Why is the second-order correlation energy of a closed-shell atom a sum of negative pair energies?

I am trying to derive the second-order energy of a closed-shell atom, starting from Hartree–Fock orbitals:

E⁽²⁾ = −½ Σ_abmn g_abmn (g_mnab − g_mnba)/(e_m + e_n − e_a − e_b).

Here a, b are occupied orbitals, m, n are empty ones, the g are Coulomb integrals and the e are orbital energies. Why is there no term with a single excited electron? Why is the Hartree–Fock energy E⁽⁰⁾ + E⁽¹⁾ and not E⁽⁰⁾? And how can I tell the sign of a pair's contribution when the numerator is not a square? I would also like to see the formula evaluated for the 1s1s, 1s2s and 2s2s pairs of beryllium.

Answer

All three points follow from one calculation: the action of the perturbation on the reference determinant. I will do it for an arbitrary one-electron potential, then choose the Hartree–Fock potential, and finally reduce the result to radial integrals for beryllium.

1. Premises and conventions

Atomic units are used, with energies in hartree and lengths in bohr. The premises are these.

(i) The electrons are nonrelativistic and move around a fixed point nucleus of charge Z. Each has the one-electron Hamiltonian h = −½∇² − Z/r, and each pair repels with 1/r₁₂.

(ii) The one-electron space is spanned by a finite set of orthonormal spin orbitals φ_i. With each radial function it contains all 2l + 1 angular functions and both spin directions. The Hamiltonian is restricted to determinants built from this set, so all sums are finite.

(iii) The reference state Φ is one normalized determinant of completely filled subshells.

(iv) Every empty orbital has a higher orbital energy than every occupied one.

The indexes a, b label occupied (core) spin orbitals, m, n label empty (virtual) ones, and i, j, k, l in sections 1 to 5 run over both kinds. The Coulomb integrals are

g_ijkl = ∫∫ φ_i*(1) φ_j*(2) (1/r₁₂) φ_k(1) φ_l(2) d1 d2,   (1)

where the integrations include spin sums. Renaming the two electrons and taking the complex conjugate give, respectively,

g_ijkl = g_jilk,   g_ijkl* = g_klij.   (2)

With anticommuting creation and annihilation operators c_i† and c_i, the Hamiltonian is

H = Σ_ij h_ij c_i† c_j + ½ Σ_ijkl g_ijkl c_i† c_j† c_l c_k.   (3)

Let u be a Hermitian one-electron potential, left open for now, and take the orbitals to satisfy (h + u)φ_i = e_i φ_i within the chosen space. Adding and subtracting u splits H into H₀ + V, with

H₀ = Σ_i e_i c_i† c_i,
V = ½ Σ_ijkl g_ijkl c_i† c_j† c_l c_k − Σ_ij u_ij c_i† c_j.   (4)

Each determinant is an eigenstate of H₀, and its eigenvalue is the sum of its orbital energies. For Φ this is E⁽⁰⁾ = Σ_a e_a. The singly and doubly excited determinants

Φ_a^m = c_m† c_a Φ,   Φ_ab^mn = c_m† c_n† c_b c_a Φ

lie above it by e_m − e_a and by

Δ = e_m + e_n − e_a − e_b,

respectively. By premise (iv) every excitation energy is positive, so Φ is the nondegenerate ground state of H₀.

2. The perturbation series

Let E(λ) be the lowest eigenvalue of H₀ + λV, so that E(1) is the ground-state energy of H. A nondegenerate eigenvalue of a finite Hermitian matrix that depends linearly on λ is analytic in λ. Near λ = 0 we can therefore expand it and its eigenvector:

E(λ) = E⁽⁰⁾ + λE⁽¹⁾ + λ²E⁽²⁾ + …,
Ψ(λ) = Φ + λΨ⁽¹⁾ + λ²Ψ⁽²⁾ + ….

The quantities to be found are these Taylor coefficients, and their derivation does not require the series to converge at λ = 1. Fix the normalization by ⟨Φ|Ψ⟩ = 1, which makes each correction orthogonal to Φ. The terms of order λ and λ² in the eigenvalue equation are

(H₀ − E⁽⁰⁾)Ψ⁽¹⁾ = (E⁽¹⁾ − V)Φ,
(H₀ − E⁽⁰⁾)Ψ⁽²⁾ = (E⁽¹⁾ − V)Ψ⁽¹⁾ + E⁽²⁾Φ.

Projection on Φ removes both left sides and gives E⁽¹⁾ = ⟨Φ|V|Φ⟩ and E⁽²⁾ = ⟨Φ|V|Ψ⁽¹⁾⟩. Projection of the first equation on an excited determinant Φ_I, with H₀ eigenvalue E_I, gives ⟨Φ_I|Ψ⁽¹⁾⟩ = −⟨Φ_I|V|Φ⟩/(E_I − E⁽⁰⁾). Hence

E⁽¹⁾ = ⟨Φ|V|Φ⟩,
E⁽²⁾ = −Σ_I |⟨Φ_I|V|Φ⟩|²/(E_I − E⁽⁰⁾),   (5)

where each distinct excited determinant is counted once. Both orders are thus fixed by the vector VΦ.

3. The action of V on Φ

An annihilation operator for an empty orbital gives zero on Φ. In the one-electron part of V the index j must therefore be a core index a, and the creation operator either refills that hole or fills a virtual orbital:

Σ_ij u_ij c_i† c_j Φ = Σ_a u_aa Φ + Σ_ma u_ma Φ_a^m.

For the same reason the two-electron part becomes

½ Σ_ab Σ_ij g_ijab c_i† c_j† c_b c_a Φ,

with a ≠ b because c_a c_a = 0. There are three cases for i and j.

Both are core indexes. They must refill the two holes. The choice i = a, j = b returns +Φ, and the choice i = b, j = a returns −Φ. Since g_baab = g_abba by (2), the contribution is

½ Σ_ab (g_abab − g_abba) Φ.

The bracket vanishes for a = b, so that restriction can be dropped.

One is virtual. Take i = m. Then j must refill one of the holes: j = b gives +Φ_a^m, and j = a gives −Φ_b^m. Interchanging the names a and b in the second term, we get

½ Σ_mab (g_mbab − g_mbba) Φ_a^m,

where the bracket again vanishes for a = b. The case in which j is virtual and i is a core index gives the same amount, because exchanging both the two creation operators and the two annihilation operators leaves the sign unchanged and g_ijkl = g_jilk. This cancels the factor ½.

Both are virtual. The contribution is ½ Σ_abmn g_mnab Φ_ab^mn. The determinant changes sign under a ↔ b and under m ↔ n, so each distinct one occurs four times, with the total coefficient

½ (g_mnab − g_nmab − g_mnba + g_nmba) = g_mnab − g_mnba.

To collect the three cases, define the antisymmetrized integral w and the direct-minus-exchange potential v of the core:

w_ijkl = g_ijkl − g_ijlk,   v_ij = Σ_b (g_ibjb − g_ibbj).   (6)

Then

VΦ = Σ_a (½v_aa − u_aa) Φ + Σ_ma (v_ma − u_ma) Φ_a^m + Σ_(a<b) Σ_(m<n) w_mnab Φ_ab^mn.   (7)

Triple and higher excitations are absent because V contains at most two annihilation operators. The determinants in (7) are orthonormal, so their coefficients are the matrix elements needed in (5). For any u that satisfies the premises,

E⁽¹⁾ = Σ_a (½v_aa − u_aa),
E⁽²⁾ = −Σ_ma |v_ma − u_ma|²/(e_m − e_a) − Σ_(a<b) Σ_(m<n) |w_mnab|²/Δ.   (8)

For a general potential, single excitations do contribute.

4. The Hartree–Fock choice

Hartree–Fock orbitals are defined by the condition that ⟨Φ|H|Φ⟩ is stationary under changes of the orbitals. Replace φ_a by φ_a + ηφ_m, with a small complex number η. A determinant is linear in each orbital, so Φ becomes Φ + ηΦ_a^m. Its norm is unchanged to first order in η, and the energy changes by

2 Re[η* ⟨Φ_a^m|H|Φ⟩].

This must vanish for every phase of η, so ⟨Φ_a^m|H|Φ⟩ = 0. That is Brillouin's theorem.

Now H in (3) has the same form as V in (4), with h in place of −u, and the derivation of (7) used no property of the orbitals other than orthonormality. Making that replacement in (7) gives

⟨Φ_a^m|H|Φ⟩ = h_ma + v_ma = 0.

The Fock operator f = h + v therefore has no matrix elements between core and virtual orbitals. A unitary mixing of the core orbitals among themselves multiplies Φ by a phase. It leaves v unchanged, because the summed orbital b in (6) enters once conjugated and once unconjugated. Mixing the virtual orbitals affects neither Φ nor v. We may thus diagonalize f within each of the two blocks and obtain the canonical Hartree–Fock equations

(h + v)φ_i = e_i φ_i.   (9)

Comparison with section 1 shows that using these orbitals means choosing u = v. Every numerator v_ma − u_ma in (8) is then zero, which answers your first question.

With u = v the first-order energy is E⁽¹⁾ = −½ Σ_a v_aa. Equation (9) gives e_a = h_aa + v_aa, so

E⁽⁰⁾ + E⁽¹⁾ = Σ_a h_aa + ½ Σ_ab (g_abab − g_abba) = E_HF.   (10)

This is the Hartree–Fock energy because E⁽⁰⁾ + E⁽¹⁾ = ⟨Φ|H₀ + V|Φ⟩ = ⟨Φ|H|Φ⟩. It also answers your second question. The sum of orbital energies counts the interaction of a with b twice, once in e_a and once in e_b, and E⁽¹⁾ removes one of the two counts.

The correlation energy is defined as E(1) − E_HF. By (10), its perturbation series begins with E⁽²⁾.

5. The second-order energy and its pair structure

What remains of E⁽²⁾ in (8) is a sum over pairs of occupied spin orbitals:

E⁽²⁾ = Σ_(a<b) ε_ab,   ε_ab = −Σ_(m<n) |w_mnab|²/Δ.   (11)

Each Δ is positive by premise (iv). Hence ε_ab ≤ 0, and ε_ab is strictly negative unless w_mnab vanishes for all m and n.

To reach your form, use (2) to write w_mnab* = g_abmn − g_abnm and w_nmab = −w_mnab. These give

|w_mnab|² = g_abmn w_mnab + g_abnm w_nmab.   (12)

The two terms on the right are the (m, n) and (n, m) terms of one unrestricted sum, and they share the same denominator. The terms with m = n vanish, so

ε_ab = −Σ_mn g_abmn w_mnab/Δ.

Finally, (11) shows that ε_ab = ε_ba and ε_aa = 0, so the sum over a < b is half the unrestricted sum. The result is

E⁽²⁾ = −½ Σ_abmn g_abmn (g_mnab − g_mnba)/(e_m + e_n − e_a − e_b).   (13)

It holds under premises (i) to (iv) with the canonical orbitals of (9). Equation (12) answers your third question: a single numerator in (13) need not be positive, but it combines with its partner under m ↔ n into a squared modulus.

6. Spin and angular sums

A rotation of space or of spin mixes the orbitals of a filled subshell unitarily among themselves, and so leaves v unchanged. The Fock operator therefore commutes with both kinds of rotation. Its eigenfunctions can be written as (P(r)/r) Y_lq times a spin function, with energies independent of the spin and of the label q, which takes 2l + 1 values. From here on l is the orbital angular momentum, and both the radial functions P and the spherical harmonics Y_lq are taken to be real.

Write A, B, M, N for the spatial parts of a, b, m, n, and G for the integral (1) over spatial orbitals. The product g_abmn g_mnab requires m to have the spin of a and n the spin of b, which leaves four spin assignments. The product g_abmn g_mnba requires all four spins to be equal, which leaves two. Equation (13) becomes

E⁽²⁾ = −Σ_ABMN G_MNAB (2G_MNAB − G_MNBA)/Δ.   (14)

For beryllium, 1s²2s², both A and B are s orbitals. Insert the multipole expansion

1/r₁₂ = Σ_kq [4π/(2k + 1)] [r_<^k / r_>^(k+1)] Y_kq(Ω₁) Y_kq(Ω₂),

where r_< and r_> are the smaller and the larger of the two radii. An s orbital has the constant angular part 1/√(4π). By orthonormality each angular integration gives 1/√(4π) if the virtual orbital has the labels k, q, and zero otherwise. So M and N must share the same l and q. Calling their radial labels μ and ν, we find

G_MNAB = R_l(μν;AB)/(2l + 1),
R_l(μν;AB) = ∫∫ P_μl(r) P_A(r) [r_<^l / r_>^(l+1)] P_νl(r′) P_B(r′) dr dr′.   (15)

The product of two such integrals carries 1/(2l + 1)², and the sum over q supplies a factor 2l + 1. For A = B the bracket in (14) reduces to G_MNAA, so the 1s1s and 2s2s pair energies are

E(AA) = −Σ_l [1/(2l + 1)] Σ_μν R_l(μν;AA)²/Δ.   (16)

For the 1s2s pairs both orders of A and B occur in (14). With D = R_l(μν;1s 2s) and X = R_l(μν;2s 1s), their numerators add to

D(2D − X) + X(2X − D) = ½(D + X)² + (3/2)(D − X)².

Therefore

E(1s2s) = −Σ_l [1/(2l + 1)] Σ_μν [½(D + X)² + (3/2)(D − X)²]/Δ.   (17)

The combination D + X comes from the symmetric spatial function of the pair, which goes with the spin singlet. The combination D − X comes from the antisymmetric one, which goes with the three triplet states. Of the six pairs of spin orbitals in (11), one is in E(1s1s), one is in E(2s2s), and four are in E(1s2s).

7. Numerical illustration: beryllium

Take Z = 4 and an assumed model basis with l = 0, 1, 2 and four radial functions for each l,

χ_α(r) = r^(l+1) exp(−ζ_α r).

The assumed exponents, the same for each l, are ζ_α = 0.8, 1.6, 3.2 and 6.4 per bohr. This space holds the two occupied s orbitals together with two virtual s, four p and four d radial functions. All numbers below belong to this model.

Every integral follows from ∫₀^∞ r^n exp(−xr) dr = n!/x^(n+1). The radial kinetic operator, including the centrifugal term, turns χ_β into [(l + 1)ζ_β/r − ½ζ_β²]χ_β. The overlap and one-electron matrices are then

S_αβ = (2l + 2)!/(ζ_α + ζ_β)^(2l+3),
h_αβ = S_αβ [½ζ_α ζ_β − Z(ζ_α + ζ_β)/(2l + 2)].   (18)

Two kinds of two-electron integral are needed. The first, K_l(x, y), couples r^(l+2) exp(−xr) to r′^(l+2) exp(−yr′) through the kernel r_<^l / r_>^(l+1). In the region r > r′ the integral over r is (r′/x + 1/x²) exp(−xr′), and the remaining integral over r′ gives

(2l + 3)!/[x(x + y)^(2l+4)] + (2l + 2)!/[x²(x + y)^(2l+3)].

Adding the region r < r′, which is the same expression with x and y interchanged, yields

K_l(x, y) = (2l + 2)! [x² + (2l + 3)xy + y²]/[x²y²(x + y)^(2l+3)].   (19)

The second, J_l(x, y), couples r^(2l+2) exp(−xr) to r′² exp(−yr′) through the kernel 1/r_>. The integral over r′ is (2/y³)[1/r − (1/r + y/2) exp(−yr)], and the integral over r then gives

J_l(x, y) = [2(2l + 1)!/y³] [1/x^(2l+2) − (x + (l + 2)y)/(x + y)^(2l+3)].   (20)

Expand the occupied radial functions as P_A = Σ_σ C_σA χ_σ, with σ and τ labeling the l = 0 basis functions. In the potential (6), the direct term involves both spins and, since the core density is spherical, the monopole. The exchange term involves one spin and the same angular factor as (15). The Fock matrix for angular momentum l is thus

f_αβ = h_αβ + Σ_A Σ_στ C_σA C_τA [2J_l(ζ_α + ζ_β, ζ_σ + ζ_τ) − K_l(ζ_α + ζ_τ, ζ_β + ζ_σ)/(2l + 1)].   (21)

Equation (9) becomes fC = eSC, with each eigenvector normalized to CᵀSC = 1. For l = 0, start from the eigenvectors of h, build f from the lowest two, solve again, and repeat. After the last iteration the core–virtual elements of the rebuilt Fock matrix have a root sum of squares of 2.4 × 10⁻¹⁴ hartree, which is the numerical residual of Brillouin's condition. For l = 1 and l = 2 one diagonalization each suffices, because (21) depends on the occupied s orbitals and not on the virtual ones.

The occupied orbital energies are e_1s = -4.7178 and e_2s = -0.3037 hartree. The lowest virtual s, p and d energies are 1.1766, 0.0746 and 0.2162 hartree, so premise (iv) is satisfied. The first two orders are

E⁽⁰⁾ = 2(e_1s + e_2s) = -10.0429 hartree,
E⁽¹⁾ = −½ Σ_a v_aa = -4.5263 hartree,
E_HF = E⁽⁰⁾ + E⁽¹⁾ = -14.5693 hartree.

With C_αμ the coefficients of the virtual orbitals of angular momentum l, the radial integrals (15) are

R_l(μν;AB) = Σ_αβστ C_αμ C_βν C_σA C_τB K_l(ζ_α + ζ_σ, ζ_β + ζ_τ).

Inserting them in (16) and (17) gives the following pair energies, in millihartree.

Pair | l = 0 | l = 1 | l = 2 | Sum
1s1s | -10.628 | -20.836 | -2.712 | -34.176
1s2s singlet | -0.897 | -1.748 | -0.214 | -2.859
1s2s triplet | -0.016 | -1.997 | -0.124 | -2.137
2s2s | -1.261 | -21.498 | -3.653 | -26.413
All pairs | -12.801 | -46.078 | -6.704 | -65.584

The l = 0 column can be checked without the perturbation formulas. The four s orbitals give 36 determinants with two electrons of each spin. Diagonalizing H₀ + λV among them at λ = ±0.01 gives

[E(λ) + E(−λ) − 2E⁽⁰⁾]/(2λ²) = -12.801 millihartree,

in agreement with the -12.801 millihartree in the table.

In both the 1s1s and the 2s2s pair, excitation into two p orbitals gives the largest part. The four 1s2s pairs together contribute -4.995 millihartree, less in magnitude than either pair within a shell. Adding basis functions with l > 2 would leave the occupied orbitals and the existing columns unchanged and would add nonpositive terms to (16) and (17), so it cannot raise E⁽²⁾.

Why are the 1s2s pairs so weakly correlated, and why do p orbitals matter so much for the 2s2s pair? The plot shows the radial densities P(r)² of the 1s, the 2s and the lowest virtual p orbital for Z = 4 in the model basis. The 1s and 2s electrons lie mostly at different radii and so seldom come close, whereas the lowest p orbital covers much the same region as the 2s orbital, which favors a large radial integral in (16).

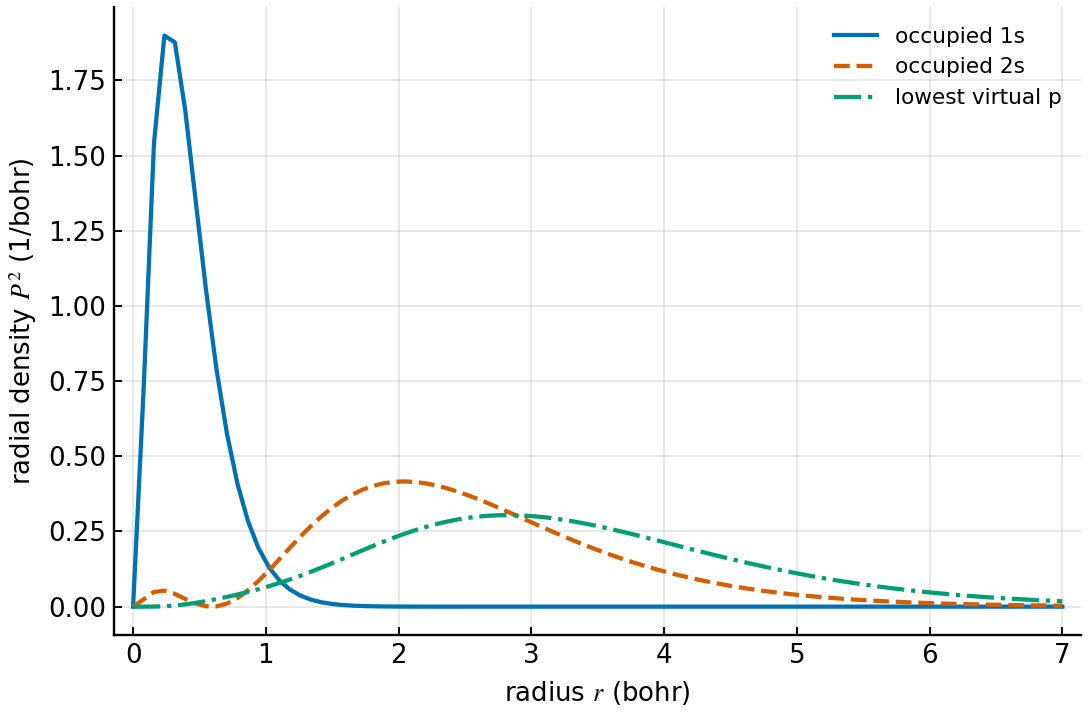

For this model of beryllium the second-order correlation energy is

E⁽²⁾ = E(1s1s) + E(1s2s) + E(2s2s) = -0.0656 hartree,

and the energy through second order is E_HF + E⁽²⁾ = -14.6349 hartree.